# Pixel width and blur of a raster electron writer from grey-level edge positions

## Data

I have five positions $y_k$ of a resist edge from a raster electron writer of the laser-replacement type, with the column of border pixels exposed at a fraction $g_k=k/4$ of full dose. The values are made for this exercise and rounded to two decimals. Their origin is arbitrary, and each carries an independent Gaussian error of zero mean and standard deviation $\sigma$ = 0.03 nm.

| $k$ | $g_k$ | $y_k$ (nm) |
|---|---|---|
| 0 | 0 | 3.22 |
| 1 | 1/4 | 15.14 |
| 2 | 1/2 | 28.23 |
| 3 | 3/4 | 41.23 |
| 4 | 1 | 53.19 |

I want the pixel width $p$, the blur $s$, and the worst departure $\Delta$ of the edge from linear placement.

## Model

I take a long straight edge. Before blurring, the relative dose is 1 for $x<0$, $g$ for $0<x<p$, and 0 beyond. All spreading is described by one normalised Gaussian of standard deviation $s$, and the resist edge lies where the blurred dose equals 1/2.

The pattern is the sum of a step of height $1-g$ ending at 0 and a step of height $g$ ending at $p$. Blurring gives

$$D(x)=\frac12-\frac{1-g}{2}\,\mathrm{erf}\frac{x}{\sqrt2\,s}+\frac g2\,\mathrm{erf}\frac{p-x}{\sqrt2\,s}.$$

Both blurred steps decrease with $x$, so there is a single edge $x(g)$, fixed by

$$(1-g)\,\mathrm{erf}\frac{x}{\sqrt2\,s}=g\,\mathrm{erf}\frac{p-x}{\sqrt2\,s}.\tag{1}$$

Equation (1) gives $x(0)=0$, $x(1)=p$ and the symmetry $x(1-g)=p-x(g)$, hence $x(1/2)=p/2$. These three positions do not depend on $s$, so the blur has to come from the quarter-dose points.

## Departure from linearity

For $s>p$ I expand in $\varepsilon=p^2/s^2$, with $\xi=x/p$. Since $\mathrm{erf}(u\sqrt{\varepsilon/2})$ is proportional to $u-\varepsilon u^3/6+\varepsilon^2u^5/40-\dots$, equation (1) becomes

$$\xi-g=\frac{\varepsilon}{6}\left[(1-g)\xi^3-g(1-\xi)^3\right]-\frac{\varepsilon^2}{40}\left[(1-g)\xi^5-g(1-\xi)^5\right]+O(\varepsilon^3).$$

I write $q=g(1-g)$. At $\xi=g$ the first bracket equals $-q(1-2g)$ and has derivative $3q$ with respect to $\xi$; the second equals $-q(1-2g)(1-2q)$. Iterating twice gives

$$x=gp-g(1-g)(1-2g)\frac{p^3}{6s^2}\left[1-\frac{3-16q}{20}\,\varepsilon+O(\varepsilon^2)\right].\tag{2}$$

To leading order the edge falls short of $gp$ for $0<g<1/2$ and overshoots it for $1/2<g<1$. The factor $q(1-2g)$ has derivative $1-6q$, so its extremes lie at $g=1/2\mp1/(2\sqrt3)$, where its magnitude is $1/(6\sqrt3)$. The worst departure is therefore, to leading order,

$$\Delta=\frac{p^3}{36\sqrt3\,s^2}.\tag{3}$$

At the quarter-dose points $q=3/16$, and the correction of order $\varepsilon$ in the bracket of (2) vanishes. The shortfall $d=p/4-x(1/4)$ is thus

$$d=\frac{p^3}{64s^2}\left[1+O(\varepsilon^2)\right].\tag{4}$$

## Inversion

Let $m$ be the half-dose pixel's edge position, at $g=1/2$, on the measuring scale. By the symmetry of (1), the five predicted readings are

$$m-\frac p2,\quad m-\frac p4-d,\quad m,\quad m+\frac p4+d,\quad m+\frac p2.$$

This model is linear in $m$, $p$ and $d$. Its even part about $g=1/2$ contains $m$ alone, and its odd part can match both differences $y_4-y_0$ and $y_3-y_1$. Least squares therefore makes $m$ the mean of the readings, 28.20 nm, and gives

$$p=y_4-y_0,\qquad d=\frac{y_0-2y_1+2y_3-y_4}{4}.$$

I find $p$ = 49.97 nm and $d$ = 0.552 nm. The residuals give $\chi^2$ = 1.5, against an expectation of 2 for two degrees of freedom. From (3) and (4),

$$s=\frac{p^{3/2}}{8\sqrt d},\qquad \Delta=\frac{16\,d}{9\sqrt3},$$

so $s$ = 59.4 nm and $\Delta$ = 0.567 nm. The inferred $\varepsilon$ = 0.71 satisfies the premise $s>p$.

## Propagation of errors

The estimates of $p$ and $d$ are linear in independent readings. Summing products of their coefficients gives

$$\mathrm{var}\,p=2\sigma^2,\qquad \mathrm{var}\,d=\frac58\sigma^2,\qquad \mathrm{cov}(p,d)=-\frac12\sigma^2.$$

To first order in the errors, $\delta s/s=3\,\delta p/(2p)-\delta d/(2d)$, so

$$\frac{\sigma_s^2}{s^2}=\sigma^2\left(\frac{9}{2p^2}+\frac{5}{32d^2}+\frac{3}{4pd}\right).$$

The middle term supplies 95 % of this variance. Keeping it alone and using (4) gives $\sigma_s\approx8\sqrt{10}\,(s/p)^3\sigma$: the error of the inferred blur grows as the cube of the blur-to-pixel ratio. Because $\Delta$ is proportional to $d$, its standard deviation is $16\sigma_d/(9\sqrt3)$, with $\sigma_d=\sqrt{5/8}\,\sigma$.

| Quantity | Estimate (nm) | Standard deviation (nm) |
|---|---|---|
| $p$ | 49.97 | 0.04 |
| $s$ | 59.4 | 1.3 |
| $\Delta$ | 0.567 | 0.024 |

To measure the truncation error, I solve the unexpanded equation (1) for $s$ at $g=1/4$, $x=p/4-d$, and obtain 59.34 nm. The shift is less than a tenth of $\sigma_s$. With this blur, the largest $|x-gp|$ allowed by (1) is 0.561 nm, within one standard deviation of the leading-order $\Delta$.

The departure $x-gp$ is plotted against $g$ for $p$ = 49.97 nm, from (1) with $s$ = 59.34 nm and from the leading order of (2) with $s$ = 59.4 nm, together with the readings less the fitted line $m+(g-1/2)p$. The two curves nearly coincide: the edge falls short below half dose and overshoots above it. The quarter-dose readings, which fix the blur, lie close to the extremes $\pm\Delta$.

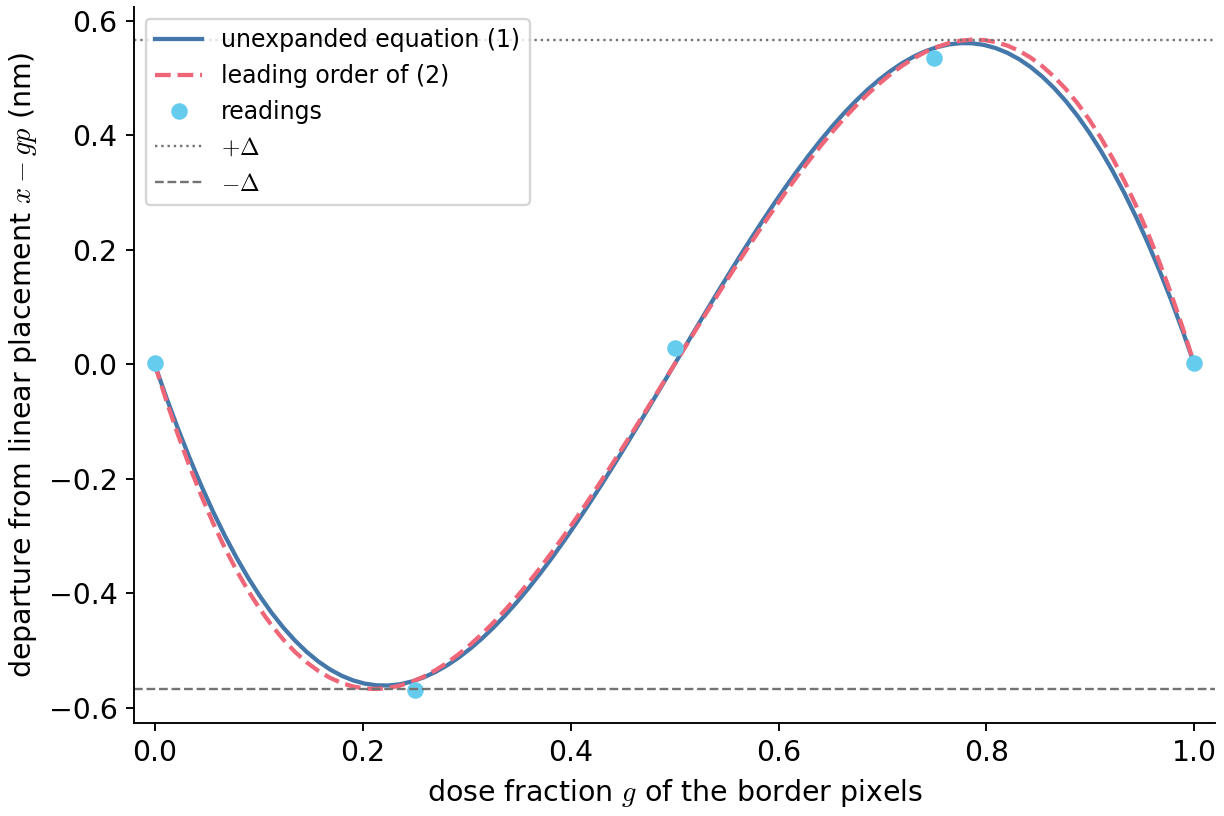

Finally I let the delivered quarter doses be $1/4-\eta$ and $3/4+\eta$, with $\eta$ small. This error preserves the symmetry of the readings and leaves $\chi^2$ unchanged. To leading order $\partial x/\partial g=p$, so it adds $p\eta$ to $d$ and biases the blur by $\delta s/s=-p\eta/(2d)$. The bias in $d$ equals its statistical error at $|\eta|=\sigma_d/p$. For the tabulated errors of $s$ and $\Delta$ to exceed this bias, the quarter doses must therefore be calibrated to better than about 0.047 % of full dose.